# Ceiling on donor activation set by neutral donor–vacancy clusters

## Statement

Let donors of total density $C$ be shared between substitutional ions $\mathrm D^+$ and neutral clusters $\mathrm D_m\mathrm V$, each made of $m$ donors and one vacancy. Under the premises below, the electron density $n$ obeys

$$C=n+mKn^{2m},\tag{1}$$

where $K$ depends on temperature and host composition but not on $C$. The electron density lies below the ceiling

$$n_\infty=\left(\frac{C}{mK}\right)^{1/(2m)},\tag{2}$$

and $n/n_\infty$ tends to 1 when $C$ is large compared with the crossover density

$$n_*=(mK)^{-1/(2m-1)}.\tag{3}$$

The premises are:

1. The host is a homogeneous crystal with the diamond lattice and site density $N_s$. Each donor is either an isolated ion or a member of a cluster. There is one cluster size, $1\le m\le4$, with the donors on nearest-neighbour sites of the vacancy.
2. The defects are dilute, $C\ll N_s$, and do not interact apart from forming clusters. Their free energies and the band edges are independent of doping.
3. Clusters, ions and electrons are in equilibrium at the annealing temperature $T$, and the vacancies are in equilibrium with their sources and sinks.
4. The electrons obey Boltzmann statistics, which is the limit $n\ll N_c$, with $N_c$ the effective density of states of the conduction band.
5. The crystal is extrinsic: holes and charged defects other than $\mathrm D^+$ are left out of the charge balance.

All densities are numbers per volume at the temperature $T$, and $k$ is Boltzmann's constant. Problems 1 to 3 prove the statement. Problem 4 lifts premises 4 and 5, Problem 5 derives a composition-dependent $K$, and Problem 6 applies the results to a model of phosphorus in Ge-rich SiGe.

## Problem 1. The law of mass action

Let $c_+$ be the density of ions and $c_m$ that of clusters.

(a) Show from premises 1 to 4 that

$$c_m=Kc_+^{\,m}n^m,\tag{4}$$

and express $K$ through the free energies of the defects.

(b) Show that the result does not depend on the charge state of the vacancy that enters the cluster.

(c) Find the change in $K$ when the neutral vacancies are held at $S$ times their equilibrium density.

**Solution.** (a) Let $g_D$, $g_V$ and $g_m$ be the free energies of one ion, one neutral vacancy and one cluster. They are measured from the perfect host, with a common reference state for donor atoms and a common zero of electron energy. They include vibrational and spin entropy but not the entropy of placement.

If $N$ defects of free energy $g$ are placed on $M$ positions, their total free energy is $Ng-kT\ln\binom MN$. By Stirling's formula its derivative with respect to $N$ is $g+kT\ln[N/(M-N)]$, which becomes $g+kT\ln(N/M)$ for $N\ll M$.

An ion or a vacancy has $N_s$ positions per volume. A cluster has $\theta N_s$, where $\theta=\binom4m$ counts the ways of putting $m$ donors on the four neighbours of the vacancy. With $c_V$ the density of neutral vacancies, the chemical potentials are

$$\mu_D=g_D+kT\ln\frac{c_+}{N_s},\qquad \mu_V=g_V+kT\ln\frac{c_V}{N_s},\qquad \mu_m=g_m+kT\ln\frac{c_m}{\theta N_s}.$$

By premise 4 the chemical potential of the electrons, the Fermi level, is

$$\mu_e=E_c+kT\ln\frac{n}{N_c},$$

where $E_c$ is the conduction-band edge. A neutral cluster formed from $m$ positive ions and a neutral vacancy must take up $m$ electrons:

$$m\,\mathrm D^++m\,e^-+\mathrm V^0\rightleftharpoons \mathrm D_m\mathrm V .$$

Equilibrium requires $\mu_m=m\mu_D+m\mu_e+\mu_V$. Solving for $c_m$ gives

$$c_m=\theta N_s\left(\frac{c_+}{N_s}\right)^m\left(\frac{n}{N_c}\right)^m\exp\frac{G+\mu_V}{kT},\qquad G=m(g_D+E_c)-g_m .$$

The quantity $G$ equals the binding free energy of the cluster, $m(g_D+E_c)+g_V-g_m$, less the cost $g_V$ of making its vacancy. A larger $G$ favours clustering.

Sources and sinks create and remove vacancies freely, so the free energy is stationary with respect to their number and $\mu_V=0$. Equation (4) follows, with

$$K=\theta\,N_s^{\,1-m}N_c^{-m}\,e^{G/kT}.\tag{5}$$

By premise 2 this constant is independent of $C$. Its dimension is that of a volume to the power $2m-1$.

(b) A vacancy that has captured $q$ electrons has, in equilibrium, the chemical potential $\mu_V+q\mu_e$. It forms a neutral cluster with $m$ ions and $m-q$ further electrons. The sum of the chemical potentials of these reactants is

$$m\mu_D+(m-q)\mu_e+(\mu_V+q\mu_e)=m\mu_D+m\mu_e+\mu_V ,$$

which is the same as in (a). Equations (4) and (5) therefore hold for each charge state.

(c) The equilibrium density of neutral vacancies is $N_se^{-g_V/kT}$. At $S$ times this density, $\mu_V=kT\ln S$, so $K$ is replaced by $SK$.

## Problem 2. The donor balance

(a) Derive equation (1) and show that it has one positive root.

(b) Show that the active fraction $f=n/C$ falls as $C$ rises, and find the total density at which it has a prescribed value.

**Solution.** (a) Each cluster holds $m$ donors, so $C=c_++mc_m$. The clusters carry no charge, and premise 5 reduces charge neutrality to $n=c_+$. Equation (4) then becomes $c_m=Kn^{2m}$, and the donor count is equation (1). Of the exponent $2m$, one half comes from the ions and the other from the electrons that neutralize them.

The right side of (1) is continuous and increases strictly from 0 to infinity with $n$. There is thus one positive root for each $C>0$, and it increases with $C$.

(b) The definition (3) means $mKn_*^{2m}=n_*$. In the scaled densities $y=n/n_*$ and $u=C/n_*$, equation (1) reads

$$u=y+y^{2m},\qquad f=\frac yu=\frac1{1+y^{2m-1}}.\tag{6}$$

For a given $m$, all values of $K$ share this one curve. Since $y$ increases with $C$, the fraction $f$ falls, starting from 1 in the limit $C\to0$.

Solving the second relation for $y$ gives $y=[(1-f)/f]^{1/(2m-1)}$. With $C=n_*y/f$, the active fraction equals $f$ at the total density

$$C_f=\frac{n_*}{f}\left(\frac{1-f}{f}\right)^{1/(2m-1)}.\tag{7}$$

Half of the donors are active at $C=2n_*$, where $n=n_*$.

## Problem 3. The ceiling and its exponent

(a) Show that, for $C>n_*$,

$$\left(1-\frac{n_\infty}{C}\right)^{1/(2m)}<\frac{n}{n_\infty}<1,\tag{8}$$

and deduce that $n/n_\infty\to1$ at high doping.

(b) Find the local exponent $s=d\ln n/d\ln C$.

(c) Express the ceiling through $G$.

**Solution.** (a) Equation (1) can be written $mKn^{2m}=C-n=C(1-f)$. Dividing by $mKn_\infty^{2m}=C$ and taking the root gives

$$\frac{n}{n_\infty}=(1-f)^{1/(2m)}.$$

Since $0<f<1$, the upper bound $n<n_\infty$ holds at each $C$. This bound in turn gives $f<n_\infty/C$. From (2) and (3), $n_\infty=n_*u^{1/(2m)}$, so that

$$\frac{n_\infty}{C}=\left(\frac{n_*}{C}\right)^{(2m-1)/(2m)},$$

which is less than 1 for $C>n_*$. Replacing $f$ by this larger quantity gives the lower bound in (8).

As $C/n_*$ grows, $n_\infty/C$ tends to zero and the two bounds meet. Together with premise 2, the power law $n\simeq n_\infty$ thus has the range $n_*\ll C\ll N_s$, subject to premises 4 and 5.

(b) Differentiating (1) gives

$$\frac{dC}{d\ln n}=n+2m\,(mKn^{2m})=n+2m(C-n).$$

Dividing by $C$ and inverting,

$$s=\frac{1}{f+2m(1-f)}.\tag{9}$$

The exponent falls from 1 at full activation to $1/(2m)$ as $f\to0$. The ceiling has no plateau, but doubling it takes $2^{2m}$ times as many donors.

(c) Inserting (5) into (2) gives

$$n_\infty=\sqrt{N_sN_c}\left(\frac{C}{m\theta N_s}\right)^{1/(2m)}\exp\left(-\frac{G}{2mkT}\right).\tag{10}$$

The ceiling depends on the free energy $G$ through $G/(2m)$. By Problem 1(c), a vacancy supersaturation $S$ multiplies it by $S^{-1/(2m)}$.

## Problem 4. Degenerate electrons, holes and compensation

Drop premises 4 and 5. Let the bands be parabolic and the carriers obey Fermi–Dirac statistics. Admit holes of density $p$ and a net density $A\ge0$ of negative elementary charges on vacancies or on acceptors that bind no donors. Define $n_i^2=N_cN_v\exp[-(E_c-E_v)/kT]$, where $E_v$ is the valence-band edge and $N_v$ its effective density of states.

(a) Show that

$$n<\sqrt{n_\infty^2+n_i^2}.\tag{11}$$

(b) For $p=A=0$, find the balance that replaces (1) and its local exponent. Show that degeneracy lowers the electron density.

**Solution.** (a) Put $\eta=(\mu_e-E_c)/kT$. The electron density is

$$n=N_c\mathcal F_{1/2}(\eta),\qquad \mathcal F_{1/2}(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\sqrt t\,\phi\,dt,\qquad \phi=\frac1{1+e^{t-\eta}}.$$

Define the electron activity $a=N_ce^\eta$. Then $\mu_e=E_c+kT\ln(a/N_c)$, and the steps of Problem 1 give $c_m=K(c_+a)^m$ with the same $K$.

Because $\phi<e^{\eta-t}$, the integral obeys $\mathcal F_{1/2}(\eta)<e^\eta$, so $n<a$. The same inequality for holes gives $p<N_v\exp[(E_v-\mu_e)/kT]$, and hence $pa<n_i^2$. Charge neutrality now reads $c_+=n+A-p$. It follows that

$$c_+a\ge na-pa>n^2-n_i^2 .$$

The donor count $C=c_++mK(c_+a)^m$ implies $mK(c_+a)^m<C$, that is, $c_+a<n_\infty^2$. The two inequalities together give (11). For $n_i\ll n_\infty$ this bound reduces to the ceiling (2), at any degree of degeneracy or compensation.

(b) With $c_+=n$, the balance is

$$C=n+mK(na)^m,\qquad n=N_c\mathcal F_{1/2}(\eta),\qquad a=N_ce^\eta .\tag{12}$$

Call its root $n_F$. The right side increases with $n$ and, since $a>n$, exceeds the right side of (1) at each $n$. Therefore $n_F$ is smaller than the root of (1) at the same $C$.

For the exponent, let

$$\rho=\frac{d\ln a}{d\ln n}=\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{1/2}'(\eta)}.$$

Since $\partial\phi/\partial\eta=\phi(1-\phi)<\phi$, the ratio $\rho$ exceeds 1. The clustered part of (12) has the logarithmic derivative $m(1+\rho)$ with respect to $n$, so

$$s_F=\frac{1}{f+m(1+\rho)(1-f)},\qquad f=\frac{n_F}{C}.\tag{13}$$

At equal active fraction this is smaller than (9). It returns to (9) in the Boltzmann limit, where $\rho\to1$.

## Problem 5. The constant K in a random alloy

Model $\mathrm{Si}_x\mathrm{Ge}_{1-x}$ as a lattice whose host sites hold Si independently with probability $x$. Let $z$ host sites border a cluster, and let its free energy $g_m$ rise by $\varepsilon$ for each Si atom on them. With $j$ such atoms, $G=G_0-j\varepsilon$. Take $N_s$, $N_c$, $g_D$ and $E_c$ to be independent of composition and of local surroundings.

Show that

$$K(x)=K(0)\,(1-x+xw)^z,\qquad w=e^{-\varepsilon/kT},\tag{14}$$

and find how the ceiling and the crossover density depend on $x$. Find also the mean number of Si atoms that border a cluster.

**Solution.** The fraction of cluster positions that have $j$ bordering Si atoms is

$$P_j=\binom zj x^j(1-x)^{z-j}.$$

Treat the clusters on each class of positions as a dilute species of its own, with $\theta N_sP_j$ positions per volume. All classes are in equilibrium with the same ions, electrons and vacancies. By Problem 1, class $j$ has the density $K(0)P_jw^jc_+^{\,m}n^m$, where $K(0)$ is (5) evaluated with $G_0$. The binomial theorem gives

$$\sum_{j=0}^zP_jw^j=(1-x+xw)^z,$$

which proves (14).

The sum has the same dependence on $c_+$ and $n$ as each of its terms. Problems 2 to 4 therefore apply with $K(x)$ in place of $K$, and at fixed $C$ and $T$

$$\frac{n_\infty(x)}{n_\infty(0)}=(1-x+xw)^{-z/(2m)},\qquad \frac{n_*(x)}{n_*(0)}=(1-x+xw)^{-z/(2m-1)}.\tag{15}$$

For $\varepsilon>0$ one has $w<1$, and adding Si raises the ceiling. For $\varepsilon<0$ it lowers the ceiling.

The classes are populated with the weights $P_jw^j$. The mean number of bordering Si atoms is thus

$$\langle j\rangle=w\frac{\partial}{\partial w}\ln(1-x+xw)^z=\frac{zxw}{1-x+xw}.\tag{16}$$

For $\varepsilon>0$ and $0<x<1$ this is less than the random value $zx$: the clusters select Ge-rich surroundings.

## Problem 6. Phosphorus in Ge-rich SiGe

A uniform layer of $\mathrm{Si}_x\mathrm{Ge}_{1-x}$ contains implanted phosphorus at the density $C_0$ = 2 × 10²⁰ cm⁻³ and is annealed to equilibrium at $T$ = 800 K. Describe it by the model of Problem 5 with $\mathrm P_4\mathrm V$ as the assumed cluster, so that $m$ = 4 and $\theta=1$. The bordering sites are assumed to be the second neighbours of the vacancy. Each of the four P atoms has three of them, so $z$ = 12.

The following parameters are assumed, and all results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Site density $N_s$ | 4.4 × 10²² cm⁻³ |
| Effective density of states $N_c$ at $T$ | 5 × 10¹⁹ cm⁻³ |
| Density $n_i$ at $T$, for each $x$ | 5 × 10¹⁷ cm⁻³ |
| Free energy $G_0$ | 2.0 eV |
| Cost $\varepsilon$ per bordering Si atom | 0.05 eV |

(a) Find the ceiling as a function of $C$ and $x$.

(b) Tabulate $K(x)/K(0)$, $n_*$, $n_\infty$, $n$ and $f$ at $C_0$ for Si fractions from 0 to 0.3.

(c) Find the largest phosphorus density at which the active fraction is at least 0.9, at both ends of this range.

(d) Find the effect of electron degeneracy, and bound that of holes.

(e) Compare doubling the phosphorus density at $x=0$ with raising the Si fraction to 0.2.

**Solution.** (a) The thermal energy is $kT$ = 68.9 meV, which gives $w$ = 0.484. Equation (5) in dimensionless form is

$$K(0)N_c^7=\left(\frac{N_c}{N_s}\right)^3e^{G_0/kT},$$

and its value is 5830. Equations (2) and (15) give

$$n_\infty(C,x)=n_\infty(C_0,0)\left(\frac{C}{C_0}\right)^{1/8}(1-x+xw)^{-3/2},\tag{17}$$

with $n_\infty(C_0,0)$ = 1.69 × 10¹⁹ cm⁻³.

(b) For each $x$, equation (14) gives $K$ and equation (3) gives $n_*$. The root of $y+y^8=C_0/n_*$ then gives $n=n_*y$.

| $x$ | $K(x)/K(0)$ | $n_*$ (cm⁻³) | $n_\infty$ (cm⁻³) | $n$ (cm⁻³) | $f$ |
|---|---|---|---|---|---|
| 0 | 1 | 1.19 × 10¹⁹ | 1.69 × 10¹⁹ | 1.67 × 10¹⁹ | 0.0836 |
| 0.1 | 0.530 | 1.30 × 10¹⁹ | 1.83 × 10¹⁹ | 1.81 × 10¹⁹ | 0.0905 |
| 0.2 | 0.271 | 1.43 × 10¹⁹ | 1.99 × 10¹⁹ | 1.97 × 10¹⁹ | 0.0983 |
| 0.3 | 0.133 | 1.59 × 10¹⁹ | 2.18 × 10¹⁹ | 2.15 × 10¹⁹ | 0.107 |

Most of the phosphorus is clustered at each of these compositions. The electron density lies 1.1 % below the ceiling in the first row and 1.4 % below it in the last. At $x=0$ the local exponent (9) is 0.135, compared with the limit 1/8.

Across the table $K$ falls by a factor of 7.52, and the ceiling rises by the eighth root of this factor, 1.29. At $x$ = 0.3, equation (16) gives an average of 2.1 Si atoms bordering a cluster, against 3.6 for a position chosen at random.

A knee near $C=n_*$ separates almost full activation, $n\simeq C$, from the slow rise just below the ceiling. The figure shows it in the root $n$ of (1), plotted with the ceiling (17) against $C$ on logarithmic axes for $x=0$ and $x$ = 0.3, at $T$ = 800 K and with the assumed parameters. Adding Si moves the knee to a higher density and lifts the ceiling by the same factor of 1.29 at every $C$, leaving its slope of 1/8 unchanged.

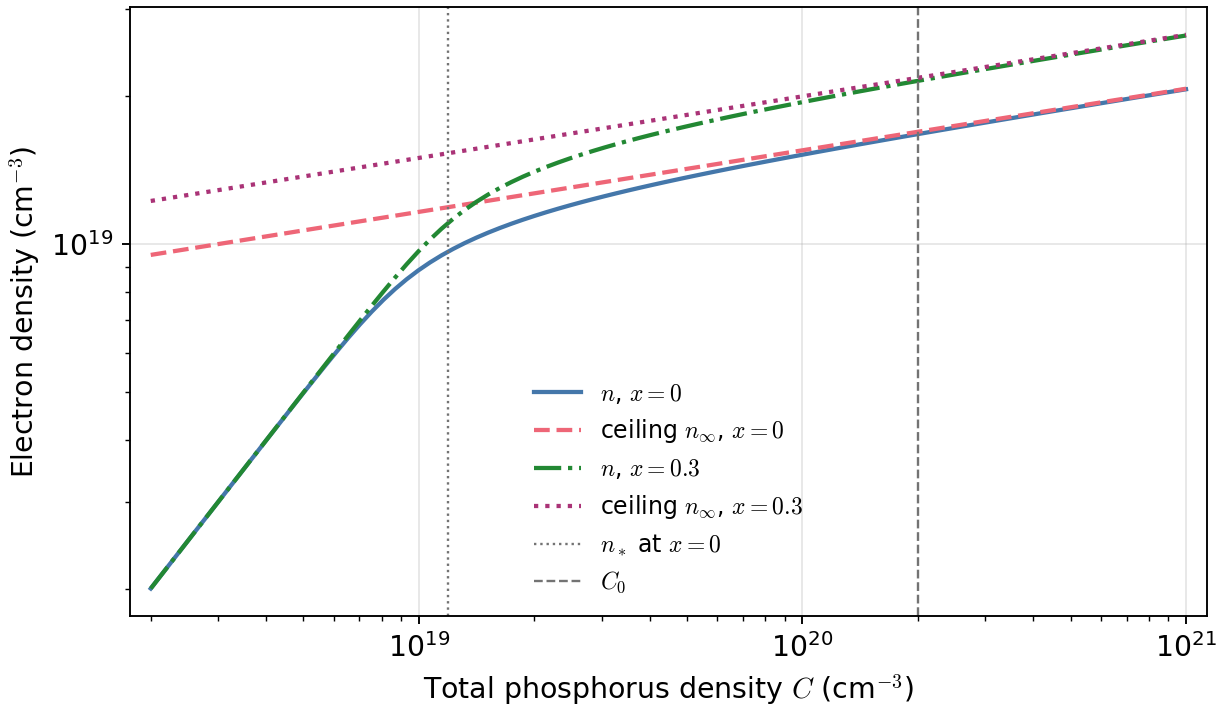

(c) The active fraction falls with $C$, so the largest density is $C_f$ of equation (7) with $f$ = 0.9. It is 9.65 × 10¹⁸ cm⁻³ at $x=0$ and 1.29 × 10¹⁹ cm⁻³ at $x$ = 0.3. Like $n_*$, it scales as $K^{-1/7}$.

(d) At $x=0$ the ratio $n/N_c$ is 0.33. Solving (12) for $\eta$ gives the following results.

| $x$ | $\eta$ | $n_F$ (cm⁻³) | $n_F/n$ |
|---|---|---|---|
| 0 | −1.04 | 1.58 × 10¹⁹ | 0.946 |
| 0.3 | −0.775 | 2.00 × 10¹⁹ | 0.933 |

Degeneracy lowers the electron density by less than a tenth at both ends of the range. The gain from one end to the other is a factor of 1.26, compared with 1.28 for Boltzmann statistics. At $x=0$ one finds $\rho$ = 1.11, and the exponent (13) is 0.127.

With holes admitted, the bound (11) exceeds $n_\infty$ by 0.044 % at $x=0$. The excess is smaller in the other rows of (b), where $n_\infty$ is larger.

(e) At $x=0$, doubling the phosphorus density raises the root of (1) from 1.67 × 10¹⁹ to 1.83 × 10¹⁹ cm⁻³, a gain of 9.6 %. Keeping the density at $C_0$ and raising the Si fraction to 0.2 gives the larger gain of 18 %.

Let $n'$ be the electron density of this alloy, so that $mK(x)\,(n')^{2m}=C_0-n'$. By (1), the Si-free layer reaches the same electron density at the total density

$$C'=n'+mK(0)\,(n')^{2m}=n'+(C_0-n')\frac{K(0)}{K(x)} .$$

This gives $C'$ = 6.86 × 10²⁰ cm⁻³. In the model, the Si-free layer therefore needs 3.4 times as much phosphorus to reach the electron density of the alloy with $x$ = 0.2.